# Halved activation energy of etching in a deep hole

**Statement.** Let a gas react on the wall of a long cylindrical hole with probability $s=s_0\exp[-E/(k_BT)]$ per wall collision. If the Thiele modulus $\phi$ is large, the total uptake $J$ (atoms consumed per unit time) at fixed mouth pressure varies as

$$J\propto T^{-1/2}\exp\!\left(-\frac{E}{2k_BT}\right),\qquad E_{\rm app}=\frac E2-\frac{k_BT}{2}.$$

The apparent activation energy is defined by $E_{\rm app}=-k_B\,\partial\ln J/\partial(1/T)=k_BT^2\,\partial\ln J/\partial T$ at fixed mouth pressure.

**Premises and symbols.**

- The hole has radius $a$ and depth $L\gg a$, and its bottom is inert. The shape is held fixed while the steady uptake is calculated.
- Atoms of mass $m$ collide with the wall and not with each other (Knudsen regime). Unreacted atoms leave the wall with a cosine distribution and the Maxwellian flux distribution of speeds at the wall temperature $T$, which is also the gas temperature.
- The reaction probability obeys $s\ll1$, and $s_0$ and $E$ do not depend on $T$ or on position.
- The partial pressure $p$ of the reactant is fixed just inside the mouth, where the density is $n_0=p/(k_BT)$.
- The mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}$, and $z$ runs from the mouth, $z=0$, to the bottom, $z=L$.

## Problem 1. Diffusion coefficient in the hole

Show that without reaction the axial diffusion coefficient is $D=\tfrac23a\bar v$.

**Solution.** The result follows from the mean square axial length $\langle z_f^2\rangle=8a^2/3$ of a flight between wall collisions and its mean duration $\langle t_f\rangle=2a/\bar v$.

Let $\theta$ be the angle between the flight and the hole axis, and $\psi$ the angle between the inward normal and the projection of the flight on the cross-section. The projected chord is $2a\cos\psi$, so the flight length and axial displacement are

$$\ell=\frac{2a\cos\psi}{\sin\theta},\qquad z_f=2a\cos\psi\cot\theta .$$

Cosine emission weights the solid angle $\sin\theta\,d\theta\,d\psi$ by $\sin\theta\cos\psi$. The normalisation is

$$\int_{-\pi/2}^{\pi/2}\!\!\cos\psi\,d\psi\int_0^\pi\sin^2\theta\,d\theta=\pi .$$

The two averages are therefore

$$\langle z_f^2\rangle=\frac{4a^2}{\pi}\int_{-\pi/2}^{\pi/2}\!\!\cos^3\psi\,d\psi\int_0^\pi\cos^2\theta\,d\theta=\frac{4a^2}{\pi}\cdot\frac43\cdot\frac\pi2=\frac{8a^2}{3},$$

$$\langle\ell\rangle=\frac{2a}{\pi}\int_{-\pi/2}^{\pi/2}\!\!\cos^2\psi\,d\psi\int_0^\pi\sin\theta\,d\theta=2a .$$

Emitted speeds have the density $v^3\exp[-mv^2/(2k_BT)]$ up to normalisation. The mean of $1/v$ over this density is $1/\bar v$. Speed and direction are independent, hence $\langle t_f\rangle=\langle\ell\rangle/\bar v=2a/\bar v$.

Successive axial displacements are independent and have zero mean. At long times the mean square displacement grows by $\langle z_f^2\rangle$ per flight, which gives

$$D=\frac{\langle z_f^2\rangle}{2\langle t_f\rangle}=\frac23a\bar v .$$

## Problem 2. Density profile and total uptake

Show that the uptake is

$$J=\pi a^2n_0\bar v\sqrt{\frac s3}\,\tanh\phi,\qquad \phi=\kappa L=\frac{L\sqrt{3s}}{2a}.$$

**Solution.** The wall receives $n\bar v/4$ atoms per area and time and consumes the fraction $s$. A slice of thickness $dz$ has wall area $2\pi a\,dz$, so the steady balance is

$$\pi a^2D\frac{d^2n}{dz^2}=2\pi a\,\frac{s\bar v}{4}\,n .$$

With $D$ from Problem 1 this becomes

$$\frac{d^2n}{dz^2}=\kappa^2n,\qquad \kappa^2=\frac{s\bar v}{2aD}=\frac{3s}{4a^2}.$$

The mean speed cancels in $\kappa$. The premise $s\ll1$ makes $\kappa a=\sqrt{3s}/2$ small, so the density changes little over one radius and the diffusion equation applies.

The conditions $n(0)=n_0$ and $n'(L)=0$ give

$$n(z)=n_0\frac{\cosh[\kappa(L-z)]}{\cosh(\kappa L)} .$$

Integrating the consumption over the wall yields

$$J=\frac{\pi a s\bar v}{2}\int_0^Ln\,dz=\frac{\pi a s\bar v n_0}{2\kappa}\tanh(\kappa L).$$

Inserting $\kappa=\sqrt{3s}/(2a)$ gives the stated uptake.

## Problem 3. Uptake at large Thiele modulus

Show that for $\phi\gg1$

$$J=\pi a^2p\sqrt{\frac{8s}{3\pi mk_BT}},$$

and find where the square root of $s$ comes from.

**Solution.** The root arises because the wall reaction rate grows as $s$ while the reacting length shrinks as $s^{-1/2}$.

For $\phi\gg1$, $\tanh\phi\to1$, and Problem 2 gives $J=\pi a^2n_0\bar v\sqrt{s/3}$. The ideal gas law supplies

$$n_0\bar v=\frac{p}{k_BT}\sqrt{\frac{8k_BT}{\pi m}}=p\sqrt{\frac{8}{\pi mk_BT}},$$

which proves the formula. In this limit the profile is $n_0e^{-\kappa z}$, and its integral is $n_0/\kappa$. The uptake thus equals the consumption $sn_0\bar v/4$ per area at the mouth times the wall area $2\pi a/\kappa$. The first factor contains $s$ and the second $s^{-1/2}$. The depth $L$ has dropped out.

## Problem 4. Apparent activation energy

Show that at fixed $p$ and any $\phi$

$$E_{\rm app}=E\left(\frac12+\frac{\phi}{\sinh2\phi}\right)-\frac{k_BT}{2},$$

and obtain both limits.

**Solution.** The limits are

| Regime | Uptake varies as | $E_{\rm app}$ |
|---|---|---|
| $\phi\to0$ | $T^{-1/2}\exp[-E/(k_BT)]$ | $E-k_BT/2$ |
| $\phi\to\infty$ | $T^{-1/2}\exp[-E/(2k_BT)]$ | $E/2-k_BT/2$ |

At fixed $p$, Problems 2 and 3 give $J\propto T^{-1/2}s^{1/2}\tanh\phi$ with $\phi\propto s^{1/2}$. Since $d\ln\tanh\phi/d\ln\phi=2\phi/\sinh2\phi$,

$$\left.\frac{\partial\ln J}{\partial\ln s}\right|_T=\frac12+\frac{\phi}{\sinh2\phi}.$$

The reaction probability contributes $k_BT^2\,d\ln s/dT=E$, and the factor $T^{-1/2}$ contributes $-k_BT/2$. Their combination is the stated formula. The ratio $\phi/\sinh2\phi$ tends to $1/2$ for $\phi\to0$ and to zero for $\phi\to\infty$, which gives the table.

Diffusion therefore halves the energy in the exponential and leaves the term $-k_BT/2$ unchanged. If the product $n_0\bar v$ is held fixed instead of $p$, this term vanishes and the deep-hole value is $E/2$.

If each removed wall atom consumes a fixed number of reactant atoms, the total removal rate is proportional to $J$ and has the same $E_{\rm app}$.

## Problem 5. Fluorine atoms in a tungsten-lined hole

F atoms of mass 18.998 amu etch the tungsten wall of a hole with radius 50 nm and depth 10 µm. The mouth pressure of F atoms is 0.1 Pa, and $E=$ 0.1 eV. The model uses an assumed prefactor $s_0=$ 0.1, an inert bottom and the premises above. Find the uptake and $E_{\rm app}$ at $T_1=$ 300 K and $T_2=$ 400 K, and the activation energy read from these two uptakes.

**Solution.** The apparent energies are 37.1 meV at $T_1$ and 32.8 meV at $T_2$. The two uptakes together give 35.1 meV.

The formulas of Problems 2 to 4 give

| Quantity | At $T_1$ | At $T_2$ |
|---|---|---|
| $s$ | 0.00209 | 0.00550 |
| $\phi$ | 7.92 | 12.8 |
| $1/\kappa$ in nm | 1260 | 779 |
| $J$ in atoms per second | 2.89 × 10⁶ | 4.06 × 10⁶ |
| $E/2-k_BT/2$ in meV | 37.1 | 32.8 |

Both temperatures satisfy $s\ll1$ and $\phi\gg1$. At $T_1$, the term $E\phi/\sinh2\phi$ omitted from the deep-hole formula is 2.1 × 10⁻⁴ meV.

Between the two temperatures $s$ rises by a factor of 2.63, while the uptake rises by a factor of 1.40. Taking the logarithm of the uptake ratio gives the two-point activation energy

$$E_{12}=\frac{k_B\ln(J_2/J_1)}{1/T_1-1/T_2}=\frac E2-\frac{k_B}{2}\,\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}.$$

Its value, 35.1 meV, lies between the two local values. In the limit $\phi\to0$ the same wall reaction would give $E-k_BT_1/2=$ 87.1 meV at $T_1$. The deep-hole value is less than half of this, because the exponential energy is halved while $k_BT_1/2$ is still subtracted in full.

The apparent activation energy falls smoothly from the upper limit $E-k_BT_1/2$ to the lower limit $E/2-k_BT_1/2$ as the Thiele modulus grows. The plot shows the formula of Problem 4 against $\phi$, with $E=$ 0.1 eV and $T_1=$ 300 K held fixed. The hole of this problem, at $\phi=$ 7.92, lies where the curve has already levelled off at the deep-hole value.

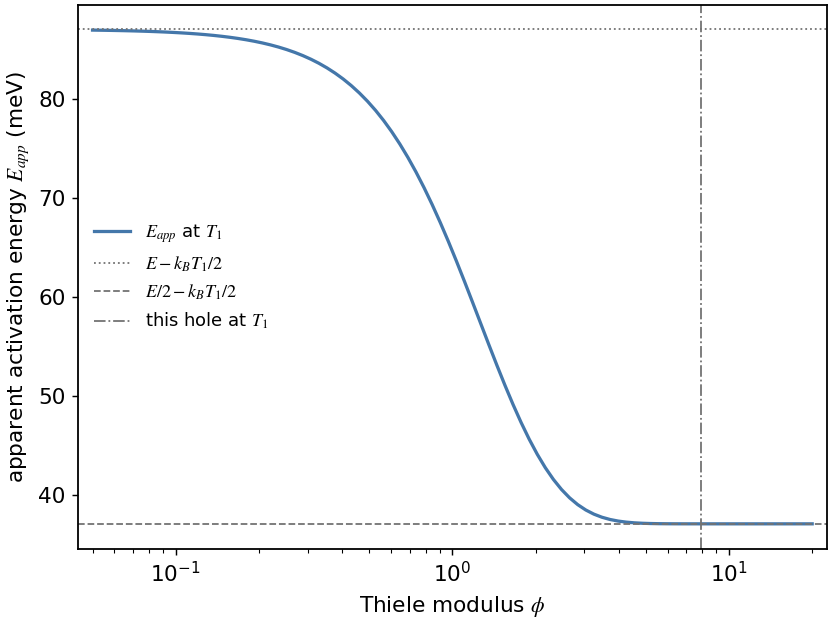

The assumed $s_0$ sets the model's uptake and Thiele modulus. It cancels from $E/2-k_BT/2$ as long as $s\ll1$ and $\phi\gg1$ hold.